# Critical heat flux from vapour recoil at a bubble edge

A heated plane faces upward and is tilted by $\varphi$ from the horizontal, $0\le\varphi\le\pi/2$. Saturated liquid of density $\rho_l$ boils on it to vapour of density $\rho_v<\rho_l$. The surface tension is $\sigma$, the latent heat per mass is $h_{fg}$, the gravitational acceleration is $g$, and $\Delta\rho=\rho_l-\rho_v$. The contact angle is measured through the liquid. When a bubble's edge spreads along the wall, the liquid recedes, so the angle that enters is the receding angle $\beta$, with $0<\beta<\pi$.

The model identifies the critical heat flux $q_{\max}$ with the state in which the recoil of the evaporating interface just balances the forces that hold the bubble's edge in place.

## Problem 1: Shape of the bubble

A bubble on the wall is a sphere of diameter $D$ cut off by the wall at contact angle $\beta$. Find its height $H$ and the area $A$ of its liquid–vapour interface.

**Solution.** Let $\theta$ be the polar angle at the sphere's centre, measured from the apex, the point farthest from the wall. The interface runs from $\theta=0$ to the contact line at $\theta=\pi-\beta$. The centre therefore lies $(D/2)\cos\beta$ above the wall, and

$$H=\frac D2(1+\cos\beta).$$

The area follows by integration over rings:

$$A=\int_0^{\pi-\beta}2\pi\left(\frac D2\right)^2\sin\theta\,d\theta=\frac{\pi D^2}{2}(1+\cos\beta).$$

## Problem 2: Recoil pressure

A heat flux $q_i$ reaches the interface and is spent on evaporation alone. Find the pressure with which the departing vapour pushes the interface toward the liquid.

**Solution.** The evaporated mass per area and time is $j=q_i/h_{fg}$. In the frame of the interface, and for steady flow normal to it, liquid arrives with speed $j/\rho_l$ and vapour leaves with speed $j/\rho_v$. The fluid gains momentum toward the vapour side at the rate $j(j/\rho_v-j/\rho_l)$ per area. The reaction on the interface points toward the liquid:

$$p_r=\frac{q_i^2}{h_{fg}^2}\left(\frac1{\rho_v}-\frac1{\rho_l}\right)=\frac{q_i^2}{h_{fg}^2\rho_v}\left(1-\frac{\rho_v}{\rho_l}\right).$$

The model replaces the last bracket by 1, which gives $p_r=q_i^2/(h_{fg}^2\rho_v)$. Problem 6 evaluates the effect of this step.

## Problem 3: Force balance at the edge

For the forces, treat the bubble's central cross-section as that of a cylinder, and consider unit width normal to the section. Take the static pressures of vapour and liquid as equal at the apex, so that recoil supplies the outward thrust. Balance the forces parallel to the wall on the interface between apex and contact line, averaged over the uphill and downhill edges. Find $q_i$ for a given $D$.

**Solution.** Three contributions enter, each per unit width.

*Recoil.* The outward normal has the component $\sin\theta$ along the wall. A uniform $p_r$ gives the outward force

$$F_r=p_r\int_0^{\pi-\beta}\sin\theta\,\frac D2\,d\theta=p_rH.$$

*Surface tension.* At the apex the interface is parallel to the wall and is pulled inward by $\sigma$. At the contact line the pull has the inward component $\sigma\cos\beta$. Together,

$$F_\sigma=\sigma(1+\cos\beta).$$

*Gravity.* Let $y$ be the distance from the wall and $x$ the uphill distance from the midplane. A point of the interface lies at the depth $(H-y)\cos\varphi-x\sin\varphi$ below the apex. There the liquid pressure exceeds the vapour pressure by $g\Delta\rho$ times this depth. The term in $x$ has opposite signs at the two edges and cancels in their average. With $H-y=(D/2)(1-\cos\theta)$, the mean inward force is

$$F_g=g\Delta\rho\cos\varphi\int_0^{\pi-\beta}\frac{D^2}{4}(1-\cos\theta)\sin\theta\,d\theta=\frac12g\Delta\rho H^2\cos\varphi.$$

The balance $F_r=F_\sigma+F_g$, divided by $H$, reads

$$\frac{q_i^2}{h_{fg}^2\rho_v}=\frac{2\sigma}{D}+\frac{g\Delta\rho D}{4}(1+\cos\beta)\cos\varphi.$$

## Problem 4: Bubble size

The model sets the departure diameter $D_b$ to half the critical wavelength of a horizontal interface with liquid above vapour, and keeps this value at every tilt. Find $D_b$ and eliminate it from the balance.

**Solution.** Give the interface a small ripple $\eta=a\cos kx$, where $x$ now runs along the horizontal interface. To second order in $a$, the added surface energy per area is the mean of $\sigma(\eta')^2/2$. The exchange of liquid and vapour contributes the mean of $-g\Delta\rho\,\eta^2/2$. The sum is

$$\Delta E=\frac{a^2}{4}\left(\sigma k^2-g\Delta\rho\right).$$

It changes sign at $k_c=\sqrt{g\Delta\rho/\sigma}$; longer ripples lower the energy. Hence

$$\lambda_c=\frac{2\pi}{k_c}=2\pi\sqrt{\frac{\sigma}{g\Delta\rho}},\qquad D_b=\frac{\lambda_c}{2}=\pi\sqrt{\frac{\sigma}{g\Delta\rho}}.$$

With $D=D_b$, the two terms of the balance become $(2/\pi)\sqrt{\sigma g\Delta\rho}$ and $(\pi/4)(1+\cos\beta)\cos\varphi\sqrt{\sigma g\Delta\rho}$. Therefore

$$q_i=h_{fg}\rho_v^{1/2}\left[\frac2\pi+\frac\pi4(1+\cos\beta)\cos\varphi\right]^{1/2}\left[\sigma g\Delta\rho\right]^{1/4}.$$

## Problem 5: From the interface to the heater

The flux $q_i$ refers to interface area. Convert it to heater area under these closure assumptions:

- Each bubble drains a heater area $\pi D_b^2$, that of a circle of radius $D_b$.
- Evaporation occupies half of each bubble cycle, with the constant flux $q_i$.
- During that half, the interface area is represented by the area at diameter $D_b/2$.
- All heat leaves the heater through this evaporation.

**Solution.** Problem 1 with $D=D_b/2$ gives the interface area $\pi D_b^2(1+\cos\beta)/8$. Equating the heat per cycle on both sides gives

$$\frac{q_{\max}}{q_i}=\frac12\,\frac{\pi D_b^2(1+\cos\beta)/8}{\pi D_b^2}=\frac{1+\cos\beta}{16}.$$

The result is the Kandlikar contact-angle model:

$$\boxed{q_{\max}=h_{fg}\rho_v^{1/2}\,\frac{1+\cos\beta}{16}\left[\frac2\pi+\frac\pi4(1+\cos\beta)\cos\varphi\right]^{1/2}\left[\sigma g(\rho_l-\rho_v)\right]^{1/4}}$$

For $0\le\varphi\le\pi/2$, the factor $1+\cos\beta$ falls as $\beta$ grows, and the square bracket does not rise. A smaller receding angle therefore raises $q_{\max}$ at fixed fluid properties and tilt.

## Problem 6: Water on a polished copper evaporator plate

A polished copper plate spreads the heat of a chip array into a pool of saturated water. The receding angle is 60°, and the plate is wide enough for edge effects to be left out of the model. Represent the water by a model liquid with these assumed properties:

| Quantity | Assumed value |
|---|---|
| $\rho_l$ | 960 kg/m³ |
| $\rho_v$ | 0.6 kg/m³ |
| $h_{fg}$ | 2.3 MJ/kg |
| $\sigma$ | 0.06 N/m |

Take $g$ = 9.81 m/s². Find $q_{\max}$ for the horizontal, half-tilted and vertical plate. The chips impose a uniform flux $q_0$ = 75 W/cm². Up to what tilt does the model permit this load?

**Solution.** The copper surface enters through its receding angle. Here $\cos\beta=1/2$, so the area factor is $(1+\cos\beta)/16=3/32$, and

$$q_{\max}=\frac{3}{32}\,Q\left[\frac2\pi+\frac{3\pi}{8}\cos\varphi\right]^{1/2},\qquad Q=h_{fg}\rho_v^{1/2}\left[\sigma g\Delta\rho\right]^{1/4}.$$

The assumed properties give $D_b$ = 7.93 mm and $Q$ = 868 W/cm². On the horizontal plate the interface flux is $q_i$ = 1170 W/cm². The heater fluxes are:

| Tilt $\varphi$ | $q_{\max}$ in W/cm² |
|---|---|
| $0$ | 110 |
| $\pi/4$ | 98.7 |
| $\pi/2$ | 65.0 |

The load lies below the limit of the horizontal plate and above that of the vertical plate. Setting $q_{\max}=q_0$ and solving for the tilt gives

$$\cos\varphi_0=\frac{8}{3\pi}\left[\left(\frac{32\,q_0}{3Q}\right)^2-\frac2\pi\right],$$

hence $\varphi_0$ = 79.6°. Since $q_{\max}$ falls with tilt, the model permits the load for $\varphi<\varphi_0$.

The plot below shows $q_{\max}$ against the tilt for the model liquid at a receding angle of 60°, together with the load $q_0$ = 75 W/cm². The limit changes little near the horizontal and falls ever more steeply toward the vertical, so the margin above the load shrinks fastest just before it vanishes at $\varphi_0$.

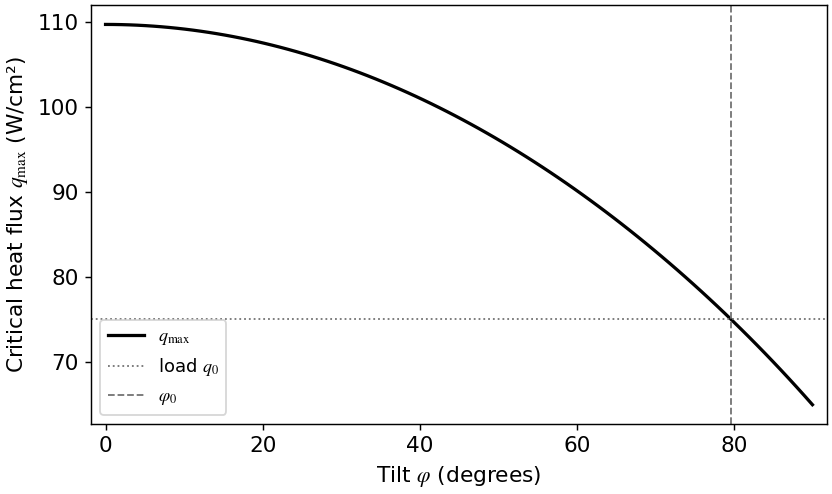

It remains to evaluate the density step of Problem 2. Keeping the factor $1-\rho_v/\rho_l$ in the recoil pressure multiplies $q_i$, and with it $q_{\max}$, by $(1-\rho_v/\rho_l)^{-1/2}$. For the assumed densities this raises the flux by 0.031 %.

The horizontal plate thus has a critical heat flux of 110 W/cm² in this model, a value that rests on the assumed liquid properties and the closure assumptions of Problem 5.